LOGARITHMIC CAPTURE AT A CHARGED DISLOCATION LINE

1. Result and conventions

A threading dislocation of length ℓ runs along the c axis through an n-type GaN layer grown on Si. At the start of a filling pulse the line already holds N_i electrons. The symbol N(t) counts the further electrons that this one line has captured by the time t after the pulse begins, so N(0) = 0. The elementary charge q is positive, and energies are electron energies.

Each captured electron raises the barrier around the line by the same amount, a k_B T with a > 0. The capture rate of the whole line is then

(1) capture rate = R₀ exp(−aN),

where R₀ is the rate at the start of the pulse and includes the effect of the barrier already present. While emission and the filling of the line states are left out, the captured number is

(2) N(t) = (1/a) ln(1 + aR₀t).

The time t₀ = 1/(aR₀) separates two regimes. For t ≪ t₀ the logarithm expands to N ≈ R₀t. For t ≫ t₀ it becomes N ≈ (1/a) ln(t/t₀), which adds (ln 10)/a electrons per decade of pulse length.

2. The barrier step a

Let the line carry n electrons per unit length, spread evenly along it. Ionised donors of uniform density N_D surround it, and free electrons are absent from the charge balance out to the depletion radius r_d. Neutrality of this cylinder requires

(3) π r_d² N_D = n.

With an isotropic permittivity ε and a purely radial field, Gauss's law gives the outward force on an electron at radius r < r_d:

force = [q²n/(2πε r)] (1 − r²/r_d²).

Capture takes place at a radius r₀. The barrier W is the energy of an electron at r₀ minus its energy at r_d, hence the integral of this force from r₀ to r_d:

(4) W = [q²n/(2πε)] [ln(r_d/r₀) − 1/2 + r₀²/(2r_d²)].

By (3), the product n r₀²/(2r_d²) equals πN_D r₀²/2 and does not depend on n. Also by (3), r_d grows as √n, so n d(ln r_d)/dn = 1/2. This cancels the −1/2 in the derivative:

(5) dW/dn = [q²/(2πε)] ln(r_d/r₀).

One more electron on the line raises n by 1/ℓ. With r_i the depletion radius at the start of the pulse, the barrier step in units of k_B T is

(6) a = b ln(r_i/r₀), b = q²/(2πε ℓ k_B T).

If the free electrons are non-degenerate and in thermal quasi-equilibrium across the barrier, their density at r₀ is proportional to exp(−W/k_B T). A capture rate proportional to that density, with W linearised about its starting value, is (1). Section 5 bounds the effect of the linearisation.

3. First derivation: the rate equation

Treat N as a continuous, differentiable function of time. Equation (1) becomes

(7) dN/dt = R₀ exp(−aN), N(0) = 0.

Introduce u = exp(aN). The chain rule gives

du/dt = a exp(aN) dN/dt = a exp(aN) R₀ exp(−aN) = aR₀.

The exponential has cancelled, and u grows at a constant rate. Since N(0) = 0 means u(0) = 1, integration from 0 to t gives

u(t) = 1 + aR₀t.

The logarithm of both sides, divided by a, is (2). The right side of (7) is a smooth function of N, so the initial value determines the solution uniquely.

The derivation also yields the capture rate at time t. Because exp(−aN) = 1/u,

(8) dN/dt = R₀/(1 + aR₀t).

Multiplication by t gives the slope on a logarithmic time axis:

(9) dN/d(ln t) = (1/a) · aR₀t/(1 + aR₀t).

This slope rises from 0 towards 1/a and equals half of that limit at t = t₀. A plot of N against ln t therefore gives both parameters: the limiting slope fixes a, and the half-slope time then fixes R₀.

4. Second derivation: waiting times of single electrons

Now let N take whole values, and let each capture be a random event. While the line holds k electrons from the pulse, the probability of a capture in a short time dt is λ_k dt, with λ_k = R₀ exp(−ak). The wait for the next capture then has the exponential distribution with rate λ_k. Its mean is 1/λ_k and its variance is 1/λ_k².

The time T_n of the n-th capture is the sum of the independent waits for k = 0 to n − 1. Its mean is a geometric sum:

(10) mean of T_n = (1/R₀) Σ exp(ak) = [exp(an) − 1] / {R₀ [exp(a) − 1]}.

Variances of independent waits add, which gives a second geometric sum:

(11) variance of T_n = [exp(2an) − 1] / {R₀² [exp(2a) − 1]}.

Divide (11) by the square of (10) and factor the differences of squares:

variance/mean² = [exp(an) + 1][exp(a) − 1] / {[exp(an) − 1][exp(a) + 1]},

or, in hyperbolic functions,

(12) variance/mean² = tanh(a/2)/tanh(an/2).

Consider the limit a → 0 at a fixed value of s = aR₀t. Lengthening the line at fixed initial line charge N_i/ℓ realises this limit: by (6) a falls as 1/ℓ, while R₀ grows as ℓ because each unit length captures at the same initial rate. The product aR₀, and with it t₀, stays the same.

Choose a number x > 0 and let n be the smallest integer not below x/a, so that an → x. Since [exp(a) − 1]/a → 1, equation (10) gives

(13) aR₀ × (mean of T_n) → exp(x) − 1.

By (12) the relative variance tends to zero, because tanh(a/2) → 0 while tanh(an/2) → tanh(x/2) > 0. Chebyshev's inequality states that the probability of a relative deviation of at least δ from the mean is at most (variance/mean²)/δ². For every fixed δ > 0 this bound vanishes. The scaled arrival time aR₀T_n therefore converges in probability to exp(x) − 1.

The step from arrival times to the captured number uses an identity of events: N(t) ≥ n holds precisely when T_n ≤ t. Two cases follow.

• If x < ln(1 + s), then exp(x) − 1 < s. The n-th capture has happened by time t with probability tending to 1, so aN(t) ≥ x.

• If x > ln(1 + s), then exp(x) − 1 > s. The n-th capture has not happened by time t with probability tending to 1, so N(t) < n.

Since x can be taken as close to ln(1 + s) as desired from either side, aN(t) converges in probability to ln(1 + s). This is (2), obtained without a differential equation for N.

At finite a, the curve of mean arrival times can be inverted directly. Setting (10) equal to t gives

(14) n = (1/a) ln{1 + [exp(a) − 1] R₀t}.

With κ = [exp(a) − 1]/a > 1, this exceeds (2) by (1/a) ln[(1 + κs)/(1 + s)]. The difference increases with s towards (ln κ)/a. Because κ = 1 + a/2 + terms of order a², that limit tends to 1/2 as a → 0. For small a, the discreteness of charge thus shifts the long-time curve by half an electron and leaves its logarithmic slope unchanged.

5. What each route assumes

Both routes use the rate law (1) with constant a and R₀. They share the premises behind it: evenly spread line charge, a fixed free-electron density outside the depletion cylinder, quasi-equilibrium across the barrier, and a linear rise of the barrier with N. Both start from N(0) = 0, and both leave out emission and the loss of empty states.

The first route further assumes that N is continuous and that the rate follows N without fluctuation. Given (7), it holds for every a > 0.

The second route assumes whole electrons and captures whose probability depends on the present count alone. It reaches (2) in the limit a → 0 at fixed aR₀t. In return it gives the spread (12) and the shift contained in (14).

Three of the shared premises are relaxed below, one at a time, within the rate equation. Write N_log for the value (2) at the end of the pulse.

Curvature of the barrier. By (3), r_d² is proportional to N_i + N. The slope of W/k_B T with respect to N is then

(15) a(N) = a + (b/2) ln(1 + N/N_i).

It is never below a, so the captured number does not exceed N_log. Up to N_log the slope is at most a′ = a(N_log), so the rate is at least R₀ exp(−a′N). Comparison of the two rate equations gives

(16) (1/a′) ln(1 + a′R₀t) ≤ N(t) ≤ N_log.

Filling of the states. Let M states be empty at the start, and multiply the rate by 1 − N/M. Separation of variables gives

R₀t = ∫ exp(ax)/(1 − x/M) dx, from x = 0 to N.

The denominator is at least 1 − N/M over the whole range. Hence exp(aN) − 1 ≥ aR₀t (1 − N/M), and therefore exp(aN) ≥ (1 − N/M)(1 + aR₀t). As N ≤ N_log, for N_log < M it follows that

(17) N_log − N ≤ −(1/a) ln(1 − N_log/M).

Emission. Let each electron captured in the pulse be emitted at a constant rate g, while the N_i earlier electrons stay. With u = exp(aN), the rate equation becomes

du/dt = aR₀ − g u ln u.

Let U = 1 + aR₀t at the end of the pulse. Throughout the pulse u lies between 1 and U, so the loss term is at most gU ln U. Integration gives u(t) ≥ U(1 − gt ln U). For gt ln U < 1,

(18) N_log − N ≤ −(1/a) ln(1 − gt ln U).

If gt ln(1 + aR₀t) ≪ 1, emission therefore lowers N by much less than 1/a.

6. Filling pulses in a model GaN layer on Si

The layer has 5 × 10⁹ dislocations per cm², a temperature of 300 K, and pulses from 10⁻⁶ s to 1 s. The radial field calls for the permittivity across the c axis. The isotropic model assigns to it the compiled static dielectric constant along c, 10.4 (Ioffe Institute). The other parameters are assumed:

• line length ℓ = 1000 nm and capture radius r₀ = 1 nm
• donor density N_D = 10¹⁷ cm⁻³
• initial charge N_i = 400 electrons per line
• initial capture rate R₀ = 10⁷ s⁻¹ per line
• empty states at the start M = 1500 per line
• emission rate g = 10⁻³ s⁻¹ per captured electron

All results below belong to this model. Equation (3) gives r_i = 35.7 nm, and (4) gives an initial barrier of 0.341 eV. From (6), a = 0.0383, so each electron raises the barrier by 0.990 meV. The crossover time is t₀ = 2.61 × 10⁻⁶ s, and the long-time slope is 60.1 electrons per line and decade.

The columns give pulse length, captured electrons per line from (2), barrier rise aNk_B T, remaining capture rate per line from (8), and captured electrons per layer area.

t (s) | N | rise (meV) | rate (s⁻¹) | density (cm⁻²)
10⁻⁶ | 8.47 | 8.38 | 7.23 × 10⁶ | 4.23 × 10¹⁰
10⁻⁴ | 95.9 | 94.9 | 2.55 × 10⁵ | 4.79 × 10¹¹
10⁻² | 215 | 213 | 2610 | 1.08 × 10¹²
1 | 336 | 332 | 26.1 | 1.68 × 10¹²

The shortest pulse is shorter than t₀, and the other three are longer. 

The plot below shows N from (2) against pulse length, together with the long-time form (1/a) ln(t/t₀), for fixed a = 0.0383 and R₀ = 10⁷ s⁻¹. At t₀ the long-time form passes through zero, while (2) already gives 18.1 electrons. At longer times the two curves merge into one straight line on the logarithmic time axis.

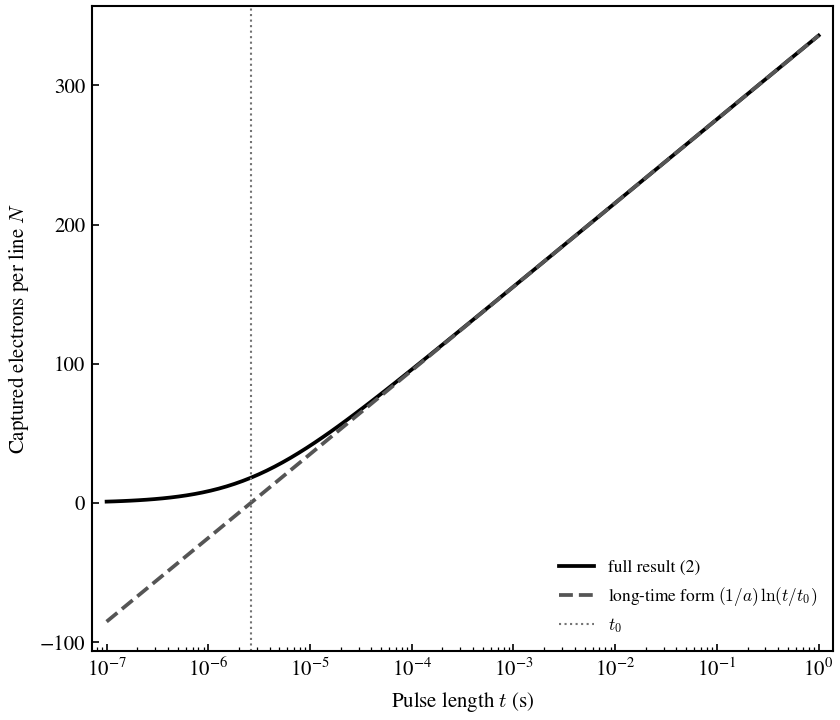

The dislocation density also sets a geometric condition. If each line has an equal cylindrical cell, the cell radius is 1/√(π × dislocation density) = 79.8 nm. After the longest pulse the depletion radius is 48.4 nm. It remains below the cell radius, so the cylinders do not overlap and free electrons remain between them.

For the longest pulse, the separate bounds of Section 5 are:

• Curvature of the barrier: (16) places N between 311 and 336.
• Filling of the states: (17) limits the reduction to 6.62 electrons.
• Emission: (18) limits the reduction to 0.338 electrons.

The discrete expression (14) lies 0.502 electrons above (2) at this pulse length. By (12), the arrival time of electron number 335 has a relative standard deviation of 0.138.